A single (100) plane of rocksalt, modelled as fixed point charges $\pm q$ alternating at spacing $d$, has a potential made of many harmonics. Far from the plane one keeps only the slowest-decaying one. What does that step do to the pattern of the potential, and how far out is it safe? Each map below is divided by $\varphi_0$, the potential straight above a positive ion at the same height, so only the shape remains.

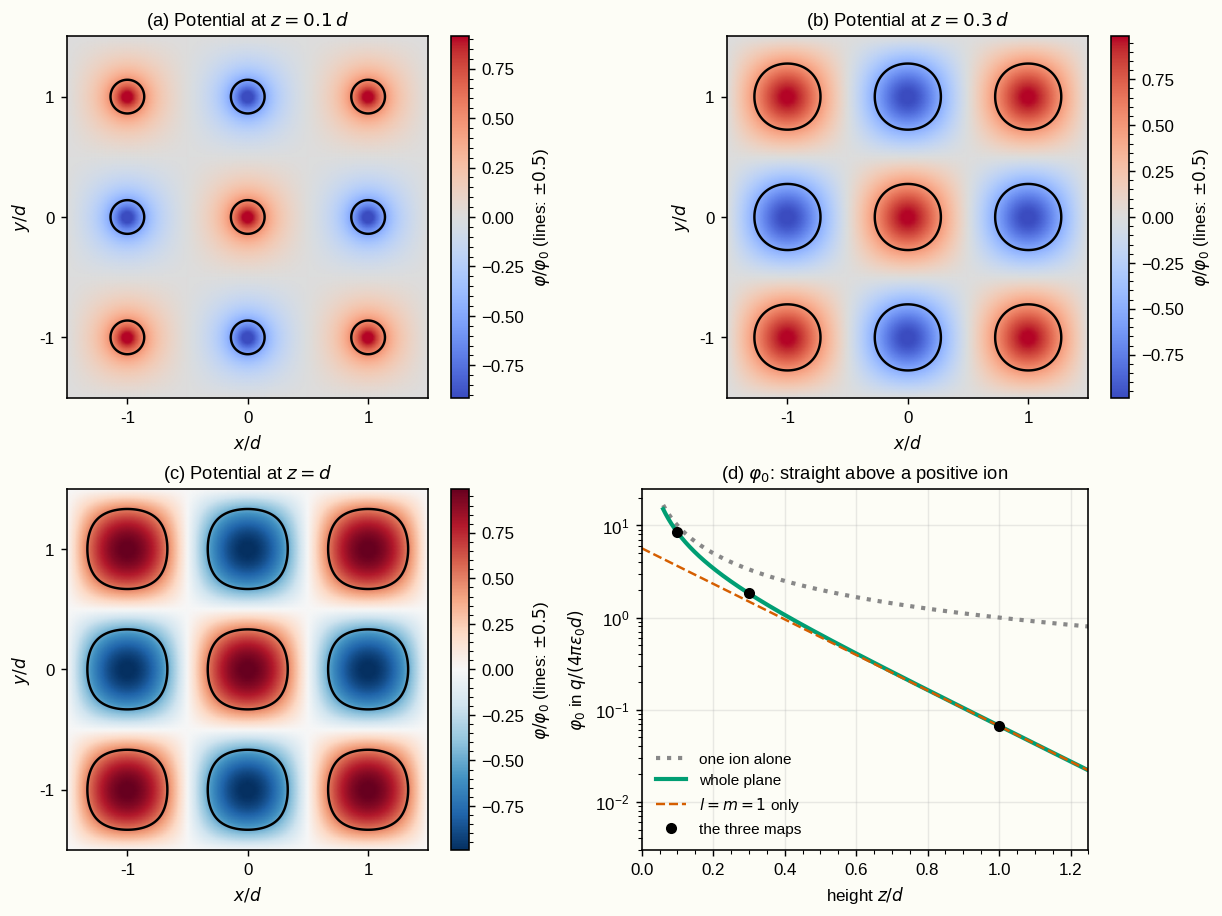

**Claim.** With lengths in units of $d$, the scaled potential tends to $c=\cos\pi x\cos\pi y$, and panel (d) alone limits the error over the entire map.

**Proof.** Above the plane,

$$
\varphi=\sum_{l,m\ \text{odd}>0}A_{lm}(z)\cos(\pi lx)\cos(\pi my),\qquad A_{lm}\propto\frac{e^{-\pi sz}}{s},\quad s=\sqrt{l^2+m^2}.
$$

Point charges excite all these harmonics equally. Laplace's equation gives the exponential, and Gauss's law the factor $1/s$. All $A_{lm}$ are positive, so above a positive ion they simply add: $\varphi_0=\sum A_{lm}$. Elsewhere the terms beyond $l=m=1$ sum to some $r$ with $|r|\le\varphi_0-A_{11}$. Therefore

$$
\left|\frac{\varphi}{\varphi_0}-c\right|=\frac{|r-(\varphi_0-A_{11})\,c|}{\varphi_0}\le 2\left(1-\frac{A_{11}}{\varphi_0}\right).
$$

Every other harmonic has a larger $s$ than $A_{11}$, so the right side vanishes as $z$ grows. $\square$

In (d), $A_{11}$ is the dashed line and $\varphi_0$ the solid curve. Where they merge, the whole map must have taken its final form.

**Test at $z=d$.** The two values are 0.06654 and 0.06678, so the bound is 0.007. The black contour $\varphi/\varphi_0=\tfrac12$ around the central ion should then follow $\cos\pi x\cos\pi y=\tfrac12$. This curve cuts the line $y=0$ at $x=\tfrac13$ and the diagonal at $x=y=\tfrac14$. Check both points in (c). At the first, $c$ has slope $\pi\sin(\pi/3)\approx2.7$, so the bound allows a shift of only about $0.003\,d$, too small to see here.

**Test at $z=0.3\,d$.** Now the values are 1.49 and 1.83, and the bound loosens to 0.37. Read where the central contour in (b) cuts $y=0$ and insert that $x$ into $\cos\pi x$. You should get about 0.65 instead of 0.5: a departure of 0.15, visible and within the bound.

Dropping the higher harmonics thus has a picture: the small, nearly circular contours of (a) swell into the rounded squares of (c), and there the growth ends. Further out, the potential still falls by a factor $e^{\pi\sqrt2}\approx85$ for each added $d$, but the contour at half the peak value stays practically where it is.